Conventions. Hartree atomic units are used. The electrons are spin-unpolarized and at zero temperature. Densities are smooth, positive and periodic, and integrals over r run over one cell, so surface terms cancel. With ρ(r,r′) the spin-summed Kohn–Sham density matrix and r′ running over all space, the exchange energy density in the conventional gauge is

e_x(r) = −(1/4) ∫ |ρ(r,r′)|²/|r − r′| d³r′.  (1)

Its semilocal partner is e_sl = −(3/(4π)) k_F n (1 + μs²), with k_F = (3π²n)^(1/3), s = |∇n|/(2k_F n) and an assumed μ = 10/81. A hybrid with weight g(r) and calibration function G has the exchange part

E = ∫ [g e_x + (1 − g)(e_sl + G)] d³r.  (2)

On "a divergence changes nothing". Adding ∇·F to e_x, with F periodic, leaves ∫e_x d³r unchanged. By partial integration it changes E by

ΔE = ∫ g ∇·F d³r = −∫ ∇g·F d³r.  (3)

This vanishes for a global hybrid, whose g is constant. A local hybrid depends on F, that is, on the gauge.

On "G scales like exchange". Take

G = ∇·[f(s) n^(−1/3) ∇n],

with f a smooth function of s² and f₀ = f(0). As a divergence, G integrates to zero. Under n(r) → γ³n(γr), s(r) becomes s(γr), the factor n^(−1/3)∇n gains γ³, and the divergence supplies one more γ. Hence G(r) → γ⁴G(γr). In (1), |ρ|² gains γ⁶ and the integration with the Coulomb kernel gives γ⁻², so e_x scales in the same way.

On "G restores the Laplacian term". The assumption enters here. Suppose that e_x has a gradient expansion with constant coefficients A and B:

e_x = −(3/(4π)) k_F n + A n^(−4/3)|∇n|² + B n^(−1/3)∇²n + …  (4)

Since ∇·(n^(−1/3)∇n) = n^(−1/3)∇²n − (1/3)n^(−4/3)|∇n|², the two gradient terms equal

(A + B/3) n^(−4/3)|∇n|² + B ∇·(n^(−1/3)∇n).

Partial integration discards the last term, and G with f₀ = B puts it back. This requires that a constant B exist.

On testing the assumption. Let n = n₀ + δn with δn = n₀η cos qz. From here on k_F belongs to n₀, Q = q/(2k_F) is below 1/2, and each quantity is taken to leading order in η at fixed Q. Because s² is of order η², the first-order changes are

δe_sl = v_x δn,  δG = −f₀ n₀^(−1/3) q² δn,

where v_x = −k_F/π. Define H by δe_x = v_x[1 + H(Q)] δn. Comparison with (4) gives

B(Q) = H(Q)/(κQ²),  κ = 4π(3π²)^(1/3).  (5)

The assumption therefore requires that H/Q² have a finite limit as Q → 0.

On obtaining H without (4). First-order perturbation theory in a Kohn–Sham potential component U exp(iq·r) gives

δρ(r,r′) = 4U ∫ [d³k/(2π)³] [(θ_k − θ_p)/(k² − p²)] exp(ip·r − ik·r′),

where p = k + q and θ_k is the occupation, 1 or 0. Setting r′ = r gives δn. In (1) either factor of ρ can be varied, and the r′ integral then produces Σ(k)/2 or Σ(p)/2. Here Σ is the Fourier transform of −ρ₀(u)/(2u), with ρ₀ the density matrix of the uniform gas at separation u. It is the Hartree–Fock exchange self-energy. With k and p now measured in units of k_F,

Σ(k) = v_x[1 + h(k)],  h(k) = [(1 − k²)/(2k)] ln|(1 + k)/(1 − k)|.

Thus H is the mean of [h(k) + h(p)]/2 over the pairs that contribute to δn. By symmetry it suffices to take k < 1 < p with p − k < 2Q. At fixed q the volume element is proportional to kp dk dp, so the weight is w = kp/(p² − k²). Its integral is Qℓ, where

ℓ = 1/2 + [(1 − Q²)/(4Q)] ln[(1 + Q)/(1 − Q)] = 1 − Q²/3 + …

is the Lindhard function. Integrating over the variable that h does not contain leaves

H = (I₁ + I₂)/(4Qℓ),  (6)

I₁ = ∫ k h(k) ln[4Q(k + Q)/(1 − k²)] dk, from 1 − 2Q to 1,

I₂ = ∫ p h(p) ln[4Q(p − Q)/(p² − 1)] dp, from 1 to 1 + 2Q.

On small Q. Return to the double integral and put k = 1 − α, p = 1 + β, α = ty, β = t(1 − y). Then 0 < t < 2Q, 0 < y < 1, dk dp = t dt dy, and

w = [1 + (β − α)/2 + …]/(2t).

Both tw = kp/(k + p) and h(k) + h(p) are unchanged by swapping k and p, which is (α, β) → (−β, −α). Terms of odd degree in their product, with logarithms counted as degree zero, are therefore antisymmetric in α and β and integrate to zero. To leading order,

H = [1/(4Q)] ∫∫ S dt dy,

where S is the second-degree part of [1 + (β − α)/2][h(k) + h(p)].

If h had a Taylor series h₁x + h₂x²/2 + … in x = k − 1, S would be [h₁(β − α)² + h₂(α² + β²)]/2. This gives H = (h₁ + 2h₂)Q²/9. For a self-energy that is smooth at the Fermi surface, B(Q) thus has a finite limit as Q → 0 at the given n₀.

On the first correction. The Coulomb h has no such series. With L(x) = ln(2/|x|),

h = −xL(x) + (x²/2)[L(x) − 1] + …,

so that

S = (1/2)[αβ(L(α) + L(β)) − α² − β²].

The y integral of S is t²[(1/6) ln(2/t) − 7/36]. The t integral then gives

H = (Q²/9)[ln(1/Q) − 5/6] + O(Q⁴ ln Q),

B(Q) ≈ [ln(1/Q) − 5/6]/(9κ).  (7)

B grows without bound as Q → 0, so (4) does not hold for the Coulomb interaction in the conventional gauge. The calibration can still match the first-order response at a chosen Q₀, through f₀ = B(Q₀). At other wave numbers the mismatch D = e_x − e_sl − G is

δD = κ v_x Q² [B(Q) − B(Q₀)] δn ≈ (v_x/9) Q² ln(Q₀/Q) δn,

where the last form requires both Q and Q₀ to be small.

The step from (6) to the logarithmic form (7) is shown in the figure, where the full B(Q), which does not depend on n₀, approaches the straight line of (7) on a logarithmic Q axis and keeps rising as Q falls. The horizontal line is the constant f₀ = 0.00226 of a calibration at an assumed Q₀ = 0.2. It meets the full curve only at Q₀, and the gap elsewhere is the factor B(Q) − B(Q₀) in the mismatch δD.

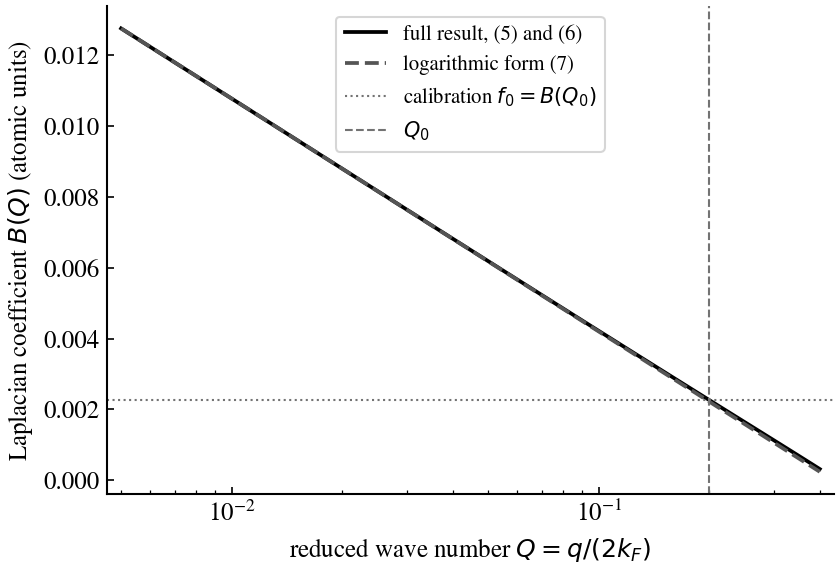

On what this does to the energy. With ḡ the cell average of g, (2) equals the global hybrid of weight ḡ plus ∫(g − ḡ)D d³r. Let the weight depend on the density, so that g − ḡ = g₁η cos qz to first order, with g₁ = n dg/dn at n₀. The mismatch δD, proportional to cos qz, is the divergence of a field along z proportional to sin qz. The extra term is therefore a gauge term of the form (3). Since cos²qz averages to 1/2, its value per electron is

Δε = (κ/2) g₁η² v_x Q² [B(Q) − B(Q₀)] ≈ (1/18) g₁η² v_x Q² ln(Q₀/Q).  (8)

A constant B would make it zero. It also vanishes at order η² for a weight that is a smooth function of s² alone, because that weight has no first-order part.

For comparison, s² averages to η²Q²/2, so the μs² term of e_sl contributes ε_grad = (3/8) μ v_x η²Q² per electron. With μ = 10/81,

Δε/ε_grad ≈ (6/5) g₁ ln(Q₀/Q).  (9)

The amplitude η and the factor v_x have cancelled.

On the size at sodium density. Model the sodium density by an electron gas with an assumed Wigner–Seitz radius of 4 bohr. Then k_F = 9.07 nm⁻¹ and v_x = −4.16 eV. Assume also η = 0.02, g₁ = 0.25 and Q₀ = 0.2. Equations (5) and (6) give f₀ = 0.00226. The table uses them with the first form of (8).

Q | wavelength 2π/q (nm) | B(Q) | Δε (eV per electron) | Δε/ε_grad
0.1 | 3.46 | 0.00422 | −1.58 × 10⁻⁷ | 0.205
0.05 | 6.93 | 0.00619 | −7.92 × 10⁻⁸ | 0.412
0.025 | 13.9 | 0.00816 | −2.98 × 10⁻⁸ | 0.619

The logarithmic forms in (7), (8) and (9) reproduce these entries within 3 percent. Without calibration, the gauge term is the first form of (8) with B(Q₀) replaced by zero, so the calibration leaves the fraction 1 − B(Q₀)/B(Q) of it. That is 46, 63 and 72 percent in the three rows. In this model the correction is below 1 μeV per electron in magnitude at all three wavelengths. Measured against the gradient term of the semilocal functional, it grows by about 0.21 with each doubling of the wavelength.